# How hard can a warm, gripping pad be driven?

A copper film is pressed with pressure $p$ against a polishing pad and slides over it at speed $V$. The pad softens and grips more when warm, so friction heats the pad and the heat raises the friction. This guide finds the largest $pV$ at which the loop can settle. At each **Predict** stop, write down your answer before reading on.

## 1. The model

Let $\theta$ be the pad temperature minus the temperature of the incoming slurry. The premises are:

- The friction coefficient is $\mu=\mu_0e^{b\theta}$, with $\mu_0>0$ and $b>0$.
- All frictional work becomes heat in the pad, which has one temperature.
- Heat leaves at the rate $h\theta$ per unit area, with constant $h>0$.
- The heat capacity per unit area, $C$, is constant.
- $p$ and $V$ are held fixed, and $p$, $h$ and $C$ all refer to the wafer area.

Friction force per area times speed gives the heat input $\mu pV$. The energy balance is therefore

$$C\frac{d\theta}{dt}=\mu_0\,pV\,e^{b\theta}-h\theta .$$

**Predict.** Five parameters appear: $\mu_0$, $pV$, $b$, $h$ and $C$. How many dimensionless numbers decide whether a steady state exists?

One. Define

$$x=b\theta,\qquad \tau=\frac{ht}{C},\qquad \Lambda=\frac{b\mu_0\,pV}{h}.$$

Multiplying the energy balance by $b/h$ gives

$$\frac{dx}{d\tau}=\Lambda e^{x}-x .$$

A steady state satisfies $x=\Lambda e^x$. For $pV>0$ its right side is positive, so every steady state has $x>0$.

The claim to be derived has three parts:

1. A steady state exists if and only if $\Lambda\le 1/e$, which means
$$pV\le\frac{h}{e\,b\,\mu_0},$$
where $e$ is the base of natural logarithms.
2. At equality the temperature rise is $\theta=1/b$.
3. Below the limit there are two steady states, and the hotter one is unstable.

## 2. First derivation: let temperature choose the load

Solving $x=\Lambda e^x$ for $x$ is awkward. Solving it for $\Lambda$ takes one line:

$$\Lambda=g(x),\qquad g(x)=xe^{-x}.$$

Read this backwards: choose a steady temperature rise, and $g$ tells you which load sustains it.

**Predict.** Does a hotter steady pad require a larger load at every temperature?

Differentiate:

$$g'(x)=(1-x)e^{-x}.$$

The derivative is positive for $x<1$ and negative for $x>1$. Thus $g$ rises from $0$ at $x=0$ to its maximum

$$g(1)=\frac1e ,$$

and then falls towards $0$ as $x\to\infty$. Beyond $x=1$, a hotter steady state needs a smaller load.

Now read off the number of steady states at a given $\Lambda>0$:

| Load | Steady states |
|---|---|
| $\Lambda<1/e$ | two, with $x_c<1<x_h$ |
| $\Lambda=1/e$ | one, at $x=1$ |
| $\Lambda>1/e$ | none |

Restoring the units in $\Lambda\le1/e$ gives $pV\le h/(e\,b\,\mu_0)$. Restoring them in $x=1$ gives $\theta=1/b$. The first two parts are proved.

**Predict.** Warm the pad slightly above a steady state. Which grows faster, heat input or heat loss?

Put $x=x_s+\delta$, where $x_s$ is a steady state. To first order in $\delta$,

$$\frac{d\delta}{d\tau}=\left(\Lambda e^{x_s}-1\right)\delta .$$

The steady condition replaces $\Lambda e^{x_s}$ by $x_s$:

$$\frac{d\delta}{d\tau}=(x_s-1)\,\delta .$$

At the cooler state $x_c<1$, so the disturbance decays. At the hotter state $x_h>1$, so it grows. This proves the third part.

**Predict.** What happens if the load exceeds the limit?

The function $\Lambda e^x-x$ has derivative $\Lambda e^x-1$, which vanishes at $x=-\ln\Lambda$. The second derivative is positive, so this point is the minimum, and the value there is $1+\ln\Lambda$. Hence

$$\frac{dx}{d\tau}\ge 1+\ln\Lambda=\ln(e\Lambda)>0\quad\text{for }\Lambda>1/e .$$

Writing $(pV)_{\max}=h/(e\,b\,\mu_0)$ and restoring units,

$$\frac{d\theta}{dt}\ge\frac{h}{bC}\ln\frac{pV}{(pV)_{\max}} .$$

The heating rate has a positive floor, so the model temperature passes every bound. This is the runaway.

## 3. Second derivation: follow the heat around the loop

This route starts again from $x=\Lambda e^x$ and uses neither the maximum of $g$ nor linearised stability. It builds the temperature rise in rounds.

Start with the friction of a cold pad. Compute the temperature rise it would sustain, update the friction, and repeat:

$$x_0=0,\qquad x_{n+1}=\Lambda e^{x_n}.$$

**Predict.** Can these estimates ever decrease?

No. The first step gives $x_1=\Lambda>x_0$. Since the exponential is increasing, $x_n>x_{n-1}$ implies $x_{n+1}>x_n$.

### If the load is small enough, the rounds settle

Suppose $\Lambda\le1/e$. If $x_n\le1$, then

$$x_{n+1}=\Lambda e^{x_n}\le\Lambda e\le1 .$$

Because $x_0=0$, every estimate stays at or below $1$. An increasing bounded sequence converges, and continuity makes its limit a solution of $x=\Lambda e^x$. So a steady state exists.

### If a steady state exists, the load is small enough

For the converse, expand the estimates in powers of $\Lambda$. Let $T(\Lambda)$ be the power series that satisfies $T=\Lambda e^T$ term by term. The Lagrange inversion theorem applies because $e^T$ is a power series in $T$ with a nonzero constant term. It gives the coefficient of $\Lambda^n$ as

$$a_n=\frac1n\,[y^{n-1}]\,e^{ny}=\frac{n^{n-1}}{n!},$$

where $[y^{n-1}]$ means "the coefficient of $y^{n-1}$ in". The series begins

$$T=\Lambda+\Lambda^2+\tfrac32\Lambda^3+\tfrac83\Lambda^4+\dots$$

The first term is the rise at cold friction, and the later terms are the feedback.

**Predict.** How many terms of $T$ does the estimate $x_n$ reproduce?

It reproduces the terms through $\Lambda^n$. This is true for $x_0=0$. If $x_n$ agrees with $T$ through $\Lambda^n$, then $e^{x_n}$ agrees with $e^T$ through $\Lambda^n$, and the extra factor $\Lambda$ extends the agreement of $x_{n+1}$ to $\Lambda^{n+1}$.

The remaining coefficients of $x_n$ are nonnegative, because exponentiating a series with nonnegative coefficients keeps them nonnegative. For $\Lambda>0$ this gives

$$\sum_{k=1}^{n}a_k\Lambda^k\le x_n .$$

Now suppose some steady state $x_*$ exists. We have $x_0<x_*$, and $x_n<x_*$ implies $x_{n+1}=\Lambda e^{x_n}<\Lambda e^{x_*}=x_*$. Therefore

$$\sum_{k=1}^{n}a_k\Lambda^k\le x_n<x_*\quad\text{for every }n .$$

A series of positive terms with bounded partial sums converges. But the ratio of successive terms is

$$\frac{a_{n+1}\Lambda^{n+1}}{a_n\Lambda^n}=\Lambda\left(1+\frac1n\right)^{n-1}\longrightarrow e\Lambda .$$

**Predict.** What would $e\Lambda>1$ do to the series?

Its terms would eventually grow, so it would diverge. That contradicts the bound set by $x_*$. A steady state therefore requires $\Lambda\le1/e$, and the limit on $pV$ follows again.

### The temperature at the limit

One inequality finishes the work: $e^u\ge1+u$, with equality only at $u=0$. At $\Lambda=1/e$ the steady condition reads $e^{x-1}=x$. Setting $u=x-1$ turns it into the equality case, so $x=1$ and $\theta=1/b$.

### The two branches

For $\Lambda<1/e$, the function $\Lambda e^x-x$ is positive at $x=0$, negative at $x=1$, and positive at large $x$. Continuity gives one steady state below $1$ and another above $1$.

**Predict.** Could there be a third?

Take any two steady states $x_1<x_2$ and let $d=x_2-x_1$. Dividing their steady conditions gives $x_2/x_1=e^d$. The inequality then says

$$\frac{x_2}{x_1}>1+d\ \Rightarrow\ \frac{d}{x_1}>d\ \Rightarrow\ x_1<1,$$

$$\frac{x_1}{x_2}>1-d\ \Rightarrow\ \frac{d}{x_2}<d\ \Rightarrow\ x_2>1 .$$

Among three steady states, the middle one would have to be both above and below $1$. So there are two.

For a disturbance $\delta$ of any size about a steady state $x_s$, the equation of motion is

$$\frac{d\delta}{d\tau}=\Lambda e^{x_s}e^\delta-x_s-\delta=x_s(e^\delta-1)-\delta .$$

At the hotter state take $\delta>0$. Using $e^\delta-1\ge\delta$,

$$\frac{d\delta}{d\tau}\ge(x_h-1)\,\delta>0 .$$

An upward disturbance grows at least exponentially, so the hotter state is unstable.

At the cooler state, a negative $\delta$ obeys $d\delta/d\tau\ge(x_c-1)\delta>0$ and returns towards zero. For $0<\delta<1$, the inequality $e^{-\delta}\ge1-\delta$ gives $e^\delta-1\le\delta/(1-\delta)$, hence

$$\frac{d\delta}{d\tau}\le\delta\left(\frac{x_c}{1-\delta}-1\right),$$

which is negative when $\delta<1-x_c$. The cooler state is stable.

**Predict.** Is the single steady state at the limit stable?

There $x_s=1$, and $d\delta/d\tau=e^\delta-1-\delta$. This is positive for every $\delta\ne0$. A cooler pad warms back towards the steady state, but a hotter pad runs away. The equality sign in the limit marks existence, and stable operation requires $pV$ strictly below it.

## 4. What each route assumes

Both routes use the premises of section 1: one pad temperature, constant $h$ and $C$, fixed $p$ and $V$, and exponential friction over the whole temperature range considered.

| | First route | Second route |
|---|---|---|
| Existence of a steady state | a differentiable load curve $g$ and its maximum | monotone rounds of heating and a positive power series |
| Role of the exponential | gives the location of the maximum | gives the series coefficients and the ratio $x_2/x_1=e^d$ |
| Stability | small disturbances, first order | finite disturbances, bounded by $e^u\ge1+u$ |

The existence limit in both routes is independent of $C$, which enters through the time scale $C/h$. The rounds in the second route are successive estimates; the time evolution is given by the energy balance.

The first route carries over to another positive, differentiable friction law $\mu(\theta)$. The steady load is then $pV=h\theta/\mu(\theta)$, and an interior maximum requires $\theta\mu'(\theta)=\mu(\theta)$. For $\mu=\mu_0e^{b\theta}$ this condition returns $\theta=1/b$.

## 5. Work a case

Take a model pad with assumed values $\mu_0=$ 0.4, $b=$ 0.03 K$^{-1}$, $h=$ 800 W m$^{-2}$ K$^{-1}$ and $C=$ 4000 J m$^{-2}$ K$^{-1}$. The copper film is pressed at 14 kPa and slides at 1 m/s. The results below belong to this model.

**Predict.** Is this load below the limit?

The load is $pV=$ 14 kW/m², since 1 kPa m/s equals 1 kW/m². The limit is 24.5 kW/m², so the load is below it. The dimensionless load is $\Lambda=$ 0.210, and solving $x=\Lambda e^x$ gives:

| State | Temperature rise (K) |
|---|---|
| Cold-friction estimate, $\mu_0pV/h$ | 7 |
| Cooler, stable state | 9.23 |
| Steady state at the limit, $1/b$ | 33.3 |
| Hotter, unstable state | 82.0 |

A small disturbance about the hotter state grows by a factor $e$ in the time $C/[h(x_h-1)]=$ 3.42 s. Between the two states the net heating is negative, so a pad released there cools to the stable state. A pad released above the hotter state runs away.

The load $pV$ that sustains a steady temperature rise $\theta$ is plotted against $\theta$, with $\mu_0=$ 0.4, $b=$ 0.03 K$^{-1}$ and $h=$ 800 W m$^{-2}$ K$^{-1}$ held fixed. It climbs to the limit of 24.5 kW/m² at $\theta=1/b$ and then falls. The line at the present load of 14 kW/m² therefore crosses the curve twice, at the stable state at 9.23 K and at the unstable one at 82.0 K.

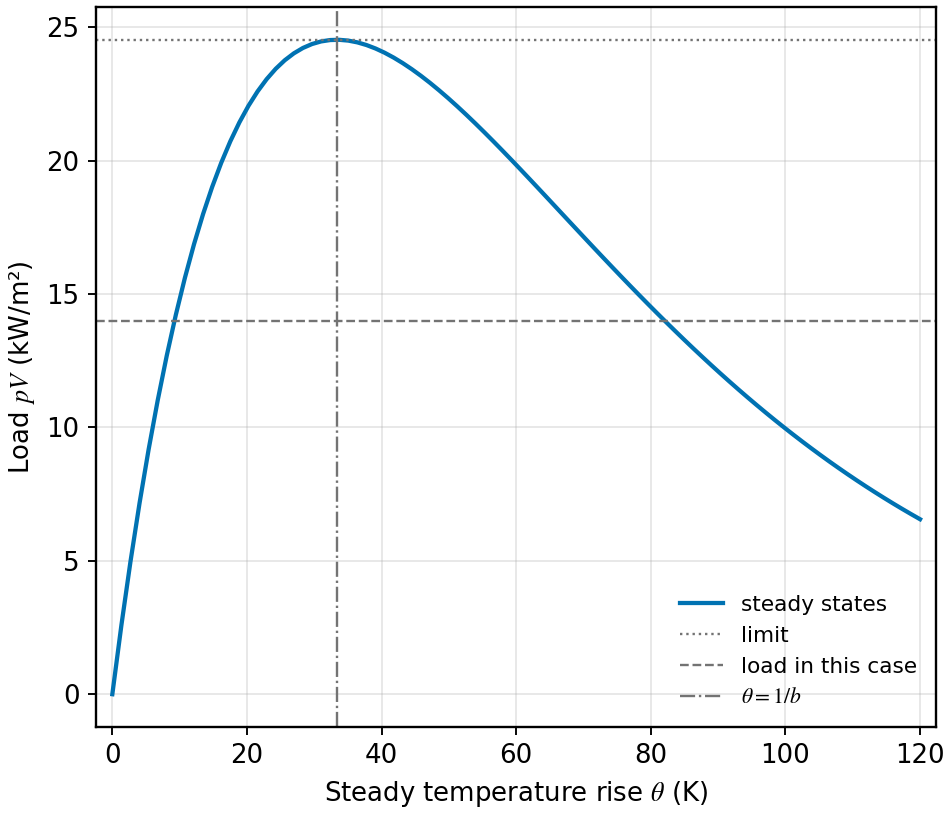

**Predict.** Suppose you replace the exponential by its first two terms, $\mu=\mu_0(1+b\theta)$. Does the predicted limit move up or down?

The steady condition becomes $x=\Lambda(1+x)$, with solution $x=\Lambda/(1-\Lambda)$. A positive solution exists for $\Lambda<1$. The truncated law therefore places the limit at $h/(b\mu_0)$, a factor $e$ too high for exponential friction.

**Predict.** The load is raised to 1.2 times the limit, starting with the pad at slurry temperature. How long until the rise reaches $1/b$?

The heating-rate floor gives a time no longer than

$$\frac{C}{h\,\ln[pV/(pV)_{\max}]},$$

which is 27.4 s here. Integrating the energy balance from $x=0$ to $x=1$ gives 21.0 s, inside the bound.

Finally, connect the limit to removal. Under Preston's law the removal rate is $k\,pV$, where $k$ is taken as constant over the temperatures and pressures used. The thermal limit then caps the steady removal rate at

$$R_{\max}=\frac{k\,h}{e\,b\,\mu_0}.$$

With an assumed $k=$ 4 × 10⁻¹³ Pa$^{-1}$, this is 9.81 nm/s. Within these premises, trading pressure for speed at fixed $pV$ leaves the thermal margin unchanged, while doubling $h$ doubles the permitted removal rate.